# A tagged H atom in a single file on a Si(100) dimer row

Dear colleague,

In a lattice model of H atoms confined to one side of an infinite dimer row and unable to pass one another, with symmetric nearest-neighbour hops, an equilibrium start and no interaction beyond exclusion, the long-time mean square displacement of a tagged atom is

$$\langle X^2(t)\rangle \simeq \frac{2a(1-\theta)}{\theta}\sqrt{\frac{Dt}{\pi}} .$$

Here $a$ is the site spacing along the row, $\theta$ is the coverage of the sites, with $0<\theta<1$, and $D$ is the diffusion coefficient of a lone atom. The sign $\simeq$ means that the ratio of the two sides tends to 1 as $t\to\infty$. Below are two derivations, one from equilibrium fluctuations and one from the response to a force.

## The model and its conventions

The sites $x=\dots,-1,0,1,\dots$ form an infinite row. The occupancy $\eta_x$ is 0 or 1. Each atom attempts a hop to the right at rate $\Gamma$ and to the left at rate $\Gamma$, and the hop succeeds if the target site is empty. There is no adsorption, desorption or hop to another row. A lone atom has $\langle X^2\rangle=2Dt$ with $D=\Gamma a^2$.

All configurations have the same energy, so in equilibrium the sites are independently occupied with probability $\theta$. The tagged atom starts at site 0, and the average runs over the equilibrium positions of the other atoms as well as over the hops. I write $X=aY$, so that $Y$ counts sites.

One property serves both derivations. The mean net flow from site $x$ to site $x+1$ is $\Gamma$ times the mean of

$$\eta_x(1-\eta_{x+1})-\eta_{x+1}(1-\eta_x)=\eta_x-\eta_{x+1}.$$

The products cancel. The mean occupancy therefore obeys

$$\frac{d\langle\eta_x\rangle}{dt}=\Gamma\left(\langle\eta_{x+1}\rangle+\langle\eta_{x-1}\rangle-2\langle\eta_x\rangle\right),$$

which is the equation for the site probabilities of a lone atom. On long length scales it becomes the diffusion equation with coefficient $D$.

## First derivation: counting atoms that cross a bond

**Step 1: the density correlation.** Let $p_n(t)$ be the probability that a lone atom has moved by $n$ sites. With $s=2\Gamma t$ and the modified Bessel function $I_n$,

$$p_n(t)=e^{-s}I_n(s).$$

This follows from $2I_n'=I_{n-1}+I_{n+1}$ and the initial condition $p_n(0)=\delta_{n0}$. Since the mean occupancy obeys the same linear equation, its value for a given initial configuration is $\sum_y p_{x-y}(t)\,\eta_y(0)$. Multiplying by $\eta_z(0)$ and averaging over the independent initial occupancies gives

$$\mathrm{Cov}\left(\eta_x(t),\eta_z(0)\right)=\theta(1-\theta)\,p_{x-z}(t).$$

**Step 2: from density to current.** Let $J_x$ be the net number of atoms that cross from site $x$ to site $x+1$ during time $t$, and let $N_m=\sum_{x=1}^m\eta_x$. Conservation of atoms gives

$$J_0-J_m=N_m(t)-N_m(0).$$

I now need the covariance of $J_0$ and $J_m$ to vanish as $m\to\infty$ at fixed $t$. For the occupancies, the dynamics can be generated by letting every bond exchange the contents of its two sites at rate $\Gamma$. An exchange of two atoms leaves the occupancies unchanged and is not counted in $J$. It is bookkeeping for unlabelled atoms; the tagged atom does not take part in it.

A bond stays silent up to time $t$ with probability $e^{-\Gamma t}$, and a silent bond separates its two sides. Choose $k$ with $2k+1<m$. Freeze all bonds more than $k$ bonds away from bond 0 to obtain a current $J_0^*$, and define $J_m^*$ likewise around bond $m$. These two currents depend on disjoint sets of sites and bonds, so they are independent. The equality $J_0=J_0^*$ holds if each side has a silent bond among its nearest $k$, which fails with probability at most $2(1-e^{-\Gamma t})^k$. The same bound holds at bond $m$. Each current is bounded by the number of exchanges on its own bond, a Poisson variable with finite moments. Letting $k$ grow with $m$, the Cauchy–Schwarz inequality then gives $\mathrm{Cov}(J_0,J_m)\to0$.

By translation invariance $J_0$ and $J_m$ have equal variances. Hence

$$\mathrm{Var}\,J_0=\lim_{m\to\infty}\tfrac12\mathrm{Var}\left[N_m(t)-N_m(0)\right]
=\theta(1-\theta)\lim_{m\to\infty}\Big[m-\sum_{x,z=1}^m p_{x-z}(t)\Big].$$

In the double sum the separation $n$ occurs $m-|n|$ times. Since $\sum_n p_n=1$, the limit is

$$\mathrm{Var}\,J_0=\theta(1-\theta)\sum_n |n|\,p_n(t).$$

**Step 3: the sum.** The recurrence $nI_n(s)=\tfrac{s}{2}\left[I_{n-1}(s)-I_{n+1}(s)\right]$ makes the sum telescope:

$$\sum_n|n|p_n=s\,e^{-s}\left[I_0(s)+I_1(s)\right].$$

For large $s$ both Bessel functions approach $e^s/\sqrt{2\pi s}$. The sum therefore approaches $\sqrt{2s/\pi}=2\sqrt{\Gamma t/\pi}$, and

$$\mathrm{Var}\,J_0\simeq 2\theta(1-\theta)\sqrt{\frac{\Gamma t}{\pi}} .$$

**Step 4: from current to tagged atom.** The order of the atoms is preserved. If $Y>0$, the atoms that have crossed bond 0 in net count are those on sites $1,\dots,Y$ at time $t$, the tagged one included. If $Y<0$, then $-J_0$ is the number of atoms on sites $Y+1,\dots,0$. If $Y=0$, then $J_0=0$. In each case

$$J_0=\theta Y+R,$$

where $|R|$ is the deviation of the number of atoms on $|Y|$ adjacent sites from its mean $\theta|Y|$.

To bound $R$, take any $\varepsilon$ with $0<\varepsilon<\theta$. Let $C$ be the largest excess, over all window lengths $m\ge0$ and both sides of bond 0, of the absolute count deviation above $\varepsilon m$. Then $|R|\le\varepsilon|Y|+C$. At time $t$ the occupancies still have their equilibrium law, and Hoeffding's inequality for independent bounded variables gives, for $c>0$,

$$P(C>c)\le4\sum_{m\ge1}e^{-2(\varepsilon m+c)^2/m}\le4e^{-4\varepsilon c}\sum_{m\ge1}e^{-2\varepsilon^2m}.$$

So $\langle C^2\rangle$ has a finite bound that does not depend on time.

The tagged atom imposes the condition $\eta_0(0)=1$. This condition raises the mean of a non-negative quantity by at most a factor $1/\theta$, so the bound on $\langle C^2\rangle$ stays finite. In the exchange picture, filling site 0 changes $J_0$ by at most 1, so the leading growth of $\langle J_0^2\rangle$ is unaffected.

With $\|A\|=\sqrt{\langle A^2\rangle}$, the triangle inequality gives

$$\big|\,\|J_0\|-\theta\|Y\|\,\big|\le\varepsilon\|Y\|+\|C\|.$$

Divide by $t^{1/4}$, let $t\to\infty$, and then let $\varepsilon\to0$. The result is $\langle Y^2\rangle\simeq\mathrm{Var}\,J_0/\theta^2$, that is

$$\langle X^2\rangle=a^2\langle Y^2\rangle\simeq a^2\,\frac{2(1-\theta)}{\theta}\sqrt{\frac{\Gamma t}{\pi}}
=\frac{2a(1-\theta)}{\theta}\sqrt{\frac{Dt}{\pi}} .$$

## Second derivation: pulling the tagged atom gently

**Step 1: mobility gives the fluctuation.** From $t=0$ on, let a force $F$ act on the tagged atom alone. At temperature $T$ put $f=Fa/(k_BT)$ and give this atom the hop rates $\Gamma e^{f/2}$ to the right and $\Gamma e^{-f/2}$ to the left. Let $v_+$ and $v_-$ be 1 when the site ahead or behind is empty, and 0 otherwise. The logarithm of the ratio of path probabilities with and without force is

$$\frac f2Y-\Gamma\int_0^t\left[(e^{f/2}-1)v_++(e^{-f/2}-1)v_-\right]dt'
=\frac f2\Big[Y-\Gamma\int_0^t(v_+-v_-)\,dt'\Big]+O(f^2).$$

Weighting $Y$ with this ratio gives its mean under the force. In the unforced equilibrium a path and its time reverse are equally probable. Reversal changes the sign of $Y$ and leaves the integral unchanged, so their product averages to zero. With $\langle Y\rangle_0=0$, what remains to first order in $f$ is

$$\langle Y\rangle_f=\frac f2\langle Y^2\rangle_0,\qquad\text{or}\qquad \langle X^2\rangle_0=\frac{2a}{f}\langle X\rangle_f .$$

It remains to find the drift.

**Step 2: the crowd in front and the gap behind.** Let $z$ be the distance from the tagged atom, positive ahead of it, and let $\theta+u(z,t)$ be the mean occupancy at that distance. I assume local equilibrium: on each side $u$ obeys the diffusion equation with coefficient $D$, and its limits at $z=0^\pm$ give the mean occupancies of the two adjacent sites. I also take the displacement of the tagged atom to be small against $\sqrt{Dt}$, so that the moving frame adds no term to the diffusion equation.

No atom passes the tagged one. Its advance therefore compresses the atoms ahead and dilutes those behind:

$$\int_0^\infty u\,dz=\theta\langle X\rangle_f,\qquad \int_{-\infty}^0u\,dz=-\theta\langle X\rangle_f .$$

The two half-rows receive equal and opposite amounts, so $u(-z,t)=-u(z,t)$.

**Step 3: the drift velocity.** To first order in $f$, the mean hop rate to the right minus that to the left is

$$\frac{d\langle Y\rangle_f}{dt}=\Gamma\left[f(1-\theta)-u(0^+,t)+u(0^-,t)\right]=2\Gamma\left[u_\infty-u(0^+,t)\right],\qquad u_\infty=\frac{f(1-\theta)}2 .$$

The time derivative of the first integral in Step 2 is $-D\,\partial_zu$ at $z=0^+$. Equating it to $\theta a\,d\langle Y\rangle_f/dt$ and using $D=\Gamma a^2$ gives the boundary condition

$$-\partial_zu\big|_{0^+}=\kappa\left[u_\infty-u(0^+,t)\right],\qquad \kappa=\frac{2\theta}{a}.$$

The solution for $z>0$ that starts from $u=0$ and vanishes far away is

$$\frac{u}{u_\infty}=\mathrm{erfc}\frac{z}{2\sqrt{Dt}}-e^{\kappa z+\kappa^2Dt}\,\mathrm{erfc}\Big(\frac{z}{2\sqrt{Dt}}+\kappa\sqrt{Dt}\Big).$$

Its integral is

$$\int_0^\infty\frac{u}{u_\infty}\,dz=2\sqrt{\frac{Dt}{\pi}}-\frac1\kappa\left[1-e^{\kappa^2Dt}\mathrm{erfc}(\kappa\sqrt{Dt})\right].$$

The second term stays below $1/\kappa$ in magnitude while the first grows as $\sqrt t$. At late times, therefore,

$$\langle X\rangle_f\simeq\frac{u_\infty}{\theta}\,2\sqrt{\frac{Dt}{\pi}}=f\,\frac{1-\theta}{\theta}\sqrt{\frac{Dt}{\pi}} .$$

**Step 4: remove the force.** Inserting this drift into the relation of Step 1 cancels $f$:

$$\langle X^2\rangle_0\simeq\frac{2a}{f}\,f\,\frac{1-\theta}{\theta}\sqrt{\frac{Dt}{\pi}}
=\frac{2a(1-\theta)}{\theta}\sqrt{\frac{Dt}{\pi}} .$$

The root mean square displacement grows as $t^{1/4}$, which agrees with the assumption that it is small against $\sqrt{Dt}$ at late times.

## Numbers for a model row

Take an assumed site spacing of 0.4 nm and an assumed hop rate of 1000 s⁻¹ in each direction. These are parameters of the model, and the results below hold for that model. They give $D=$ 160 nm²/s. After 100 s the late-time law yields:

| Coverage $\theta$ | $\langle X^2\rangle$ in nm² | Root mean square in nm |
|---|---|---|
| 0.2 | 228 | 15.1 |
| 0.5 | 57.1 | 7.56 |
| 0.8 | 14.3 | 3.78 |

A lone atom in the same model has a root mean square displacement of 179 nm.

At the very start, the tagged atom hops to either side at mean rate $\Gamma(1-\theta)$, so $\langle X^2\rangle$ begins as $2(1-\theta)Dt$. This line meets the late-time law at

$$t_\times=\frac{a^2}{\pi\theta^2D}=\frac{1}{\pi\theta^2\Gamma}.$$

For $\theta=$ 0.2 it is 7.96 ms.

The plot below shows both laws for $\theta=$ 0.2, $a=$ 0.4 nm and $\Gamma=$ 1000 s⁻¹, together with the displacement that the force route gives when the full integral of its Step 3 is inserted into the relation of its Step 1. Under the assumptions of that route, the curve leaves the initial line well before $t_\times$, runs below both laws there, and approaches the late-time law only slowly from below.

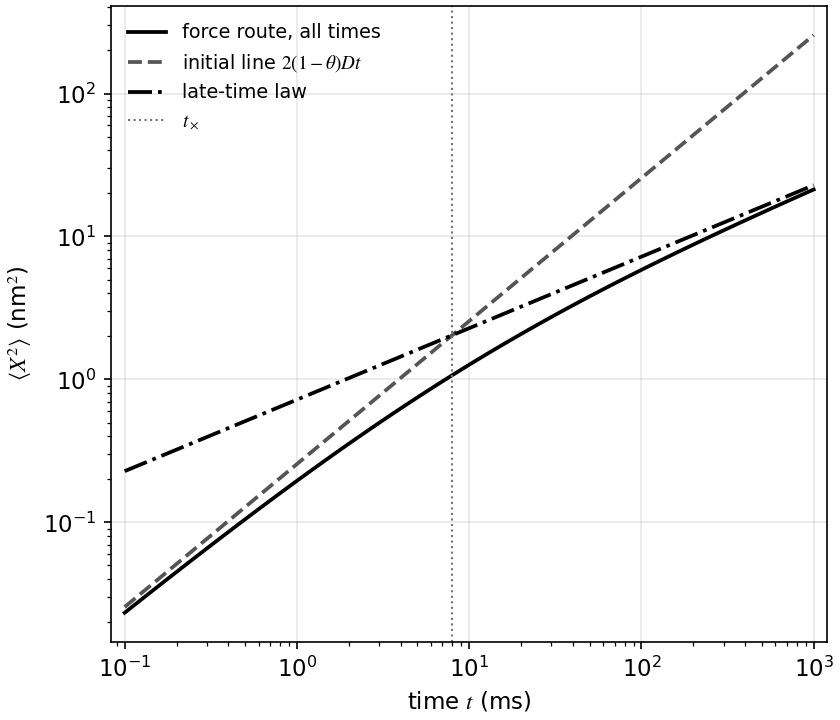

## Reading $D$ from a measured displacement

Solving the law for the lone-atom coefficient gives

$$D=\frac{\pi}{t}\left[\frac{\theta\,\langle X^2\rangle}{2a(1-\theta)}\right]^2 .$$

Suppose a made-up reading is $\langle X^2\rangle=$ 150 nm² after 100 s at $\theta=$ 0.2, with the same assumed spacing. The single-file law returns $D=$ 69.0 nm²/s. The lone-atom relation $\langle X^2\rangle/(2t)$ would return 0.750 nm²/s, too small by a factor of 92.0.

With $a$ and $t$ taken as exact, errors propagate to first order as

$$\frac{\delta D}{D}=2\,\frac{\delta\langle X^2\rangle}{\langle X^2\rangle}+\frac{2\,\delta\theta}{\theta(1-\theta)} .$$

A coverage error of 0.01 at $\theta=$ 0.2 thus shifts $D$ by 12.5 percent.

## What each route assumes

Both routes assume an infinite row of equivalent sites, symmetric nearest-neighbour hops, no interaction beyond exclusion, no passing, a fixed set of atoms, and an equilibrium start. Both use the cancellation of products in the mean flow.

- **The counting route** needs independent equilibrium occupancies, preserved order, and the exchange picture for unlabelled atoms. It replaces no discrete density by a continuous one. The limit $t\to\infty$ enters through the Bessel functions and through the bound on $R$.
- **The force route** needs time-reversal symmetry of the unforced dynamics and a response linear in $f$, with $f\to0$ taken before $t\to\infty$. It further assumes local equilibrium up to the tagged atom and a continuous density profile on each side. The counting route uses neither of these last two premises.